LANGER'S UNIFORM AIRY APPROXIMATION AND THE RADIAL CORRECTION

Conventions. Primes are derivatives with respect to the independent variable named in each problem. Ai and Bi are the Airy functions, with Ai Bi′ − Ai′ Bi = 1/π. The parameter u is large and positive; f does not depend on u. The function f is smooth, positive for y < y₀, negative for y > y₀, and has a simple zero at the turning point y₀.

PROBLEM 1. Through the turning point

Find a variable ζ(y) and an amplitude A(y) such that w = A Ai(u^(2/3) ζ) satisfies w″ = u² f w up to a term free of u². Show that ζ and A stay smooth at y₀.

Solution.
Set w = A G(ζ) with G_ζζ = u² ζ G. Then

w″ = A″ G + (2ζ′A′ + Aζ″) G_ζ + A ζ′² u² ζ G.

Two demands fix the functions:

(a) ζ ζ′² = f,
(b) 2ζ′A′ + Aζ″ = 0, so A = |ζ′|^(−1/2) = (ζ/f)^(1/4).

Take the root of (a) that vanishes at y₀:

(2/3) ζ^(3/2) = ∫ from y to y₀ of f^(1/2) dy, for y < y₀,
(2/3) (−ζ)^(3/2) = ∫ from y₀ to y of (−f)^(1/2) dy, for y > y₀.

Near y₀ write f = −c (y − y₀)(1 + …) with c > 0. The integrals give ζ = −c^(1/3) (y − y₀)(1 + …), where the bracket is a smooth function. Hence ζ is smooth, ζ′(y₀) = −c^(1/3) ≠ 0, and A is smooth and nonzero. The choice G = Ai(u^(2/3) ζ) decays into the region f > 0.

What remains is

w″ = (u² f + ρ) w, ρ = A″/A.

To evaluate ρ, use A = ζ^(1/4) f^(−1/4) away from y₀ (with absolute values for y > y₀) and ζ″/ζ′ = ½(f′/f − ζ′/ζ). The terms in f′ζ′ cancel, and

ρ = (5f′² − 4f f″)/(16f²) − 5f/(16ζ³).

Each part is singular at y₀. Their sum is A″/A, which is smooth there.

PROBLEM 2. The error is O(1/u)

Let W = A g(ζ) be the solution of W″ = u² f W that decays for y < y₀. Bound g − Ai. Assume that ζ → +∞ at the left end of the range.

Solution.
Insert W and use (a) and (b):

g_ζζ = (u² ζ + ψ) g, ψ = −ρ/ζ′² = 5/(16ζ²) + ζ (4f f″ − 5f′²)/(16f³).

With t = u^(2/3) ζ this is g_tt − t g = u^(−4/3) ψ g. Variation of parameters from t = +∞, with g normalised to Ai there, gives

g(t) = Ai(t) + π u^(−4/3) ∫ from t to ∞ of [Ai(t)Bi(s) − Bi(t)Ai(s)] ψ g(s) ds.

Let m(t) = (1 + |t|)^(−1/4). Let ε(t) = exp((2/3) t^(3/2)) for t > 0 and ε = 1 for t ≤ 0. The asymptotic forms and continuity of the Airy functions supply a constant C with

|Ai| ≤ C m/ε, |Bi| ≤ C m ε.

For s > t the bracket is therefore at most twice C² m(t) m(s) ε(s)/ε(t). Iterating the integral equation, with m(s)² ≤ |s|^(−1/2) and s = u^(2/3) ζ, yields

|g − Ai| ≤ C (m/ε) [exp(2πC²Ψ/u) − 1], Ψ = ∫ |ψ| |ζ|^(−1/2) dζ.

The power of u is −4/3 + 2/3 − 1/3 = −1. If Ψ is finite, the error is O(1/u) relative to the envelope m/ε, on both sides of the turning point and at it.

PROBLEM 3. The radial map

The radial function χ(r), with χ(0) = 0, obeys

χ″ = [l(l+1)/r² + U(r) − k²] χ,

where U = (2μ/ħ²)V is smooth and bounded at r = 0. Show that Ψ diverges for l > 0 when Problem 2 is applied in r itself, and find the equation in y = ln r.

Solution.
In r, near the origin, f → c/r² with c = l(l+1)/u². Then 4f f″ − 5f′² → 4c²/r⁶, so ψ → 5/(16ζ²) + ζ/(4c). Since ζ → ∞ at the origin, Ψ contains ∫ ζ^(1/2) dζ/(4c), which diverges. The error bound is lost.

Now let r = e^y (r in a chosen unit of length) and χ = e^(y/2) φ(y). From r² χ″ = χ_yy − χ_y,

r² χ″ = e^(y/2) (φ_yy − φ/4).

Therefore

φ_yy = [(l + ½)² + r²(U − k²)] φ.

The sum l(l+1) + ¼ has become the square of

ν = l + ½.

This replacement follows from the map. With u² f equal to the square bracket, f tends to a positive constant as y → −∞, and f′ and f″ are of order e^(2y). The second part of ψ is then of order ζ e^(2y), the first is 5/(16ζ²), and the left end of Ψ converges. As y → +∞, for U and its derivatives falling off as those of a power faster than 1/r, −f grows as e^(2y). The second part contributes ∫ dy/(4|f|^(1/2)), which converges too.

Example. For U = 0, φ = J_ν(kr). Put u = ν and kr = νx, so f = 1 − x². Matching the amplitude at large x gives

J_ν(νx) ≈ (4ζ/(1 − x²))^(1/4) ν^(−1/3) Ai(ν^(2/3) ζ).

At the turning point x = 1 this reads J_ν(ν) ≈ 2^(1/3) Ai(0) ν^(−1/3). For l = 10 the right side is 0.2043 and the Bessel function is 0.2041.

PROBLEM 4. Coulomb and oscillator levels

Derive the bound-state condition with ν in place of √(l(l+1)). Apply it to a one-electron ion of charge number Z (Hartree atomic units, fixed point nucleus) and to the isotropic oscillator (ħ = mass = frequency = 1).

Solution.
For large t, Ai(−t) → π^(−1/2) t^(−1/4) sin((2/3) t^(3/2) + π/4). Between two turning points r₁ < r₂ the solution that decays to the left is proportional to sin(S₁ + π/4), and the one that decays to the right to sin(S₂ + π/4). Here S₁ and S₂ are the phase integrals from the two turning points, and S₁ + S₂ = I. They agree up to a factor if I + π/2 is a positive multiple of π:

I = ∫ from r₁ to r₂ of √(k² − U − ν²/r²) dr = (n + ½)π, n = 0, 1, 2, …

The factor 1/r from dy = dr/r has cancelled the r in √(−u² f).

Coulomb. Let the energy be −q²/2, so I = ∫ √(−q² + 2Z/r − ν²/r²) dr. Differentiate with respect to ν; the end points contribute nothing because the integrand vanishes there. With s = 1/r,

dI/dν = −ν ∫ ds/√(−q² + 2Zs − ν²s²) = −π.

At ν = Z/q the turning points merge and I = 0. Hence I = π(Z/q − ν), and the condition gives q = Z/(n + l + 1). The energy is

−Z²/[2(n + l + 1)²],

which is the exact Schrödinger level.

Oscillator. Here I = ∫ √(2e − r² − ν²/r²) dr with energy e. With p = r²,

I = ½ ∫ √(−1 + 2e/p − ν²/p²) dp = (π/2)(e − ν),

by the Coulomb integral with q = 1 and Z = e. The condition gives e = 2n + l + 3/2, again the exact level. With √(l(l+1)) in place of ν, both spectra would be shifted.

PROBLEM 5. Phase shifts

Define δ_l by χ → sin(kr − lπ/2 + δ_l) at large r, with δ_l → 0 when U is switched off continuously. Let there be one turning point r₀. Find δ_l and test it on U = 0 and U = γ/r² with ν² + γ > 0.

Solution.
Beyond r₀ the uniform solution tends to a multiple of sin(S + π/4), where S(r) = ∫ from r₀ to r of √(k² − U − ν²/r²) dr. Comparison of the phases gives

δ_l = lim (r → ∞) [S(r) − kr] + νπ/2.

In Problem 2 the integrals that multiply Ai(t) and Bi(t) converge as t → −∞ when Ψ is finite. They add O(1/u) of each function, so the error of δ_l is O(1/u).

For U = 0,

S = √(k²r² − ν²) − ν arccos(ν/(kr)) → kr − νπ/2,

and δ_l = 0 for each l. With √(l(l+1)) under the root in S the free particle would acquire a phase shift (π/2)[ν − √(l(l+1))].

For U = γ/r², ν under the root becomes √(ν² + γ), and

δ_l = (π/2)[ν − √(ν² + γ)].

The regular solution is √r J of order √(ν² + γ), whose asymptotic phase gives the same δ_l exactly.

PROBLEM 6. A polarisable target

An ion of charge e meets a molecule of polarisability volume α′. Treat the molecule as isotropic and its internal state as fixed. The model potential is

V = −D/(1 + x²)², x = r/d, D = α′e²/(8πε₀d⁴).

It has no repulsive core. For r ≫ d it becomes the charge–induced-dipole energy −α′e²/(8πε₀r⁴). Let E be the collision energy in the centre-of-mass frame. When is there one turning point for each l? Reduce δ_l to one integral and find its first order in D.

Solution.
Put κ = kd, g = D/E, b = ν/κ. With y = ln x and u = κ,

f = b² − H(s), H(s) = s + gs/(1 + s)², s = x² = e^(2y).

The slope is H′ = 1 + g(1 − s)/(1 + s)³. The identity

1 + 27(1 − s)/(1 + s)³ = (s − 2)²(s + 7)/(1 + s)³

shows that (1 − s)/(1 + s)³ ≥ −1/27 for s ≥ 0. For g < 27, that is E > D/27, H therefore rises monotonically from 0 to ∞. Each l has one simple turning point x₀. Write x₀² = b²τ; then

1 − τ − gτ/(1 + b²τ)² = 0, 0 < τ < 1.

Let Q(x) = √(1 − b²/x² + g/(1 + x²)²). Problem 5 gives

δ_l = κ [∫ from x₀ to ∞ of (Q − 1) dx − x₀ + bπ/2].

Substitute x = x₀/cos θ and use Q − 1 = (Q² − 1)/(Q + 1):

δ_l = κ [bπ/2 − x₀ + x₀ ∫ from 0 to π/2 of N(θ) sin θ/(1 + Q) dθ],

N(θ) = −1/τ + g cos²θ/(x₀² + cos²θ)²,
Q² = 1 − cos²θ/τ + g cos⁴θ/(x₀² + cos²θ)².

First order in g. The moving end point contributes nothing to dS/dg, because Q vanishes there. With x² = b² + v²,

δ_l⁽¹⁾ = (κg/2) ∫ from 0 to ∞ of dv/(1 + b² + v²)² = πκg/[8(1 + b²)^(3/2)].

For b ≫ 1 this tends to πκ⁴g/(8ν³): the r^(−4) tail makes the phase shift fall as the cube of l + ½.

PROBLEM 7. Li⁺ on N₂

Apply the model to ⁷Li⁺ (7.016 amu) and ¹⁴N₂ (28.006 amu) at E = 0.1 eV. Assume α′ = 2 Å³ and d = 2 Å.
(i) Compute δ_l for four partial waves.
(ii) Test the uniform solution against a matrix diagonalisation.
(iii) Find the l from which the first-order phase shift stays below 0.1 rad.

Solution.
The reduced mass is μ = 5.61 amu. With κ = d√(2μE)/ħ,

D = 0.900 eV, g = 9.00, κ = 32.8.

Since g < 27, the one-turning-point result of Problem 6 covers each l.

(i) Solve for τ, set r₀ = d b√τ, and do the θ integral. Phase shifts are in radians and are not reduced modulo π.

l | r₀ (Å) | δ_l | δ_l⁽¹⁾
50 | 1.34 | 36.4 | 18.7
100 | 5.85 | 3.72 | 3.45
200 | 12.2 | 0.489 | 0.486
400 | 24.4 | 0.0628 | 0.0628

In the last row the two phase shifts agree within one percent. These are phase shifts of the model with its assumed α′ and d.

How far down in l can the first-order phase shift replace the full δ_l? Both are plotted against l, drawn as a continuous variable, for Li⁺ on N₂ at E = 0.1 eV with α′ = 2 Å³ and d = 2 Å. The curves merge at large l, but towards smaller l the first order falls below δ_l, to about half of it at l = 50, and then crosses it and ends up too large.

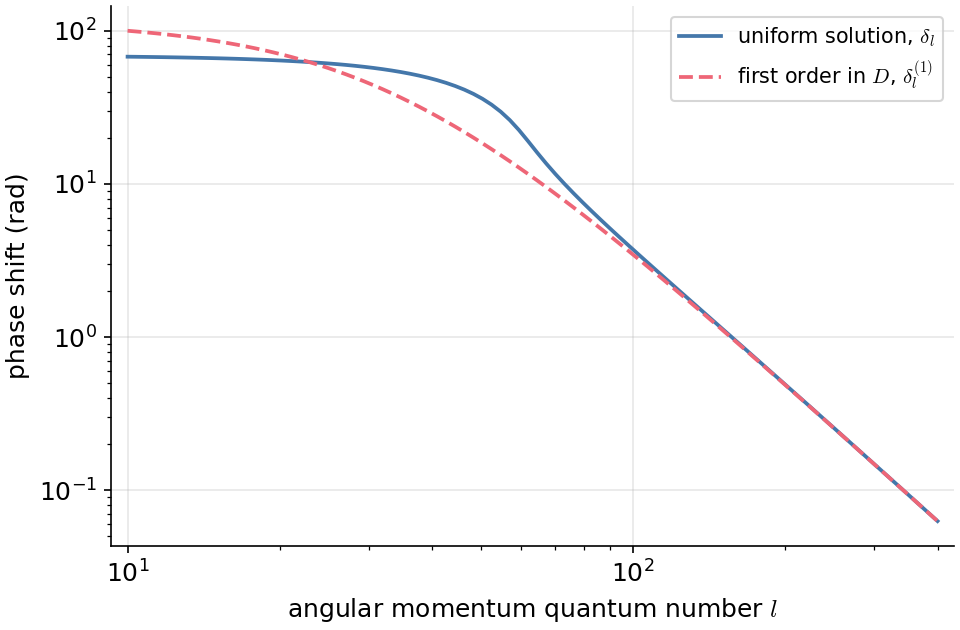

(ii) Enclose the same potential in a hard sphere of radius x = X = 2, and take l = 2. In units of ħ²/(2μd²) the Hamiltonian is

−d²/dx² + l(l+1)/x² − κ²g/(1 + x²)².

Diagonalise it in 99 sine functions, with the potential taken at as many equidistant interior points. Level number M = 40, counted from 1, has eigenvalue P², which is an energy of 0.0934 eV. This also exceeds D/27.

The uniform solution must have its M-th zero at the wall. With the leading asymptotic form of Ai this means

J = ∫ from x₀ to X of √(P² − ν²/x² + κ²g/(1 + x²)²) dx = (M − ¼)π,

where x₀ is the turning point at the energy P². Insert the matrix eigenvalue P² into J. The distance |J − (M − ¼)π| is 0.0015 rad. With l(l+1) in place of ν², in the integrand and in the turning point, it is 0.079 rad. The radial correction thus brings the phase closer to the one required by the matrix eigenvalue.

(iii) Set δ_l⁽¹⁾ equal to the threshold δ_c and solve for ν:

ν_c = κ √[(πκg/(8δ_c))^(2/3) − 1] = 343.

δ_l⁽¹⁾ decreases with l, so it is below 0.1 rad from l = 343 onwards.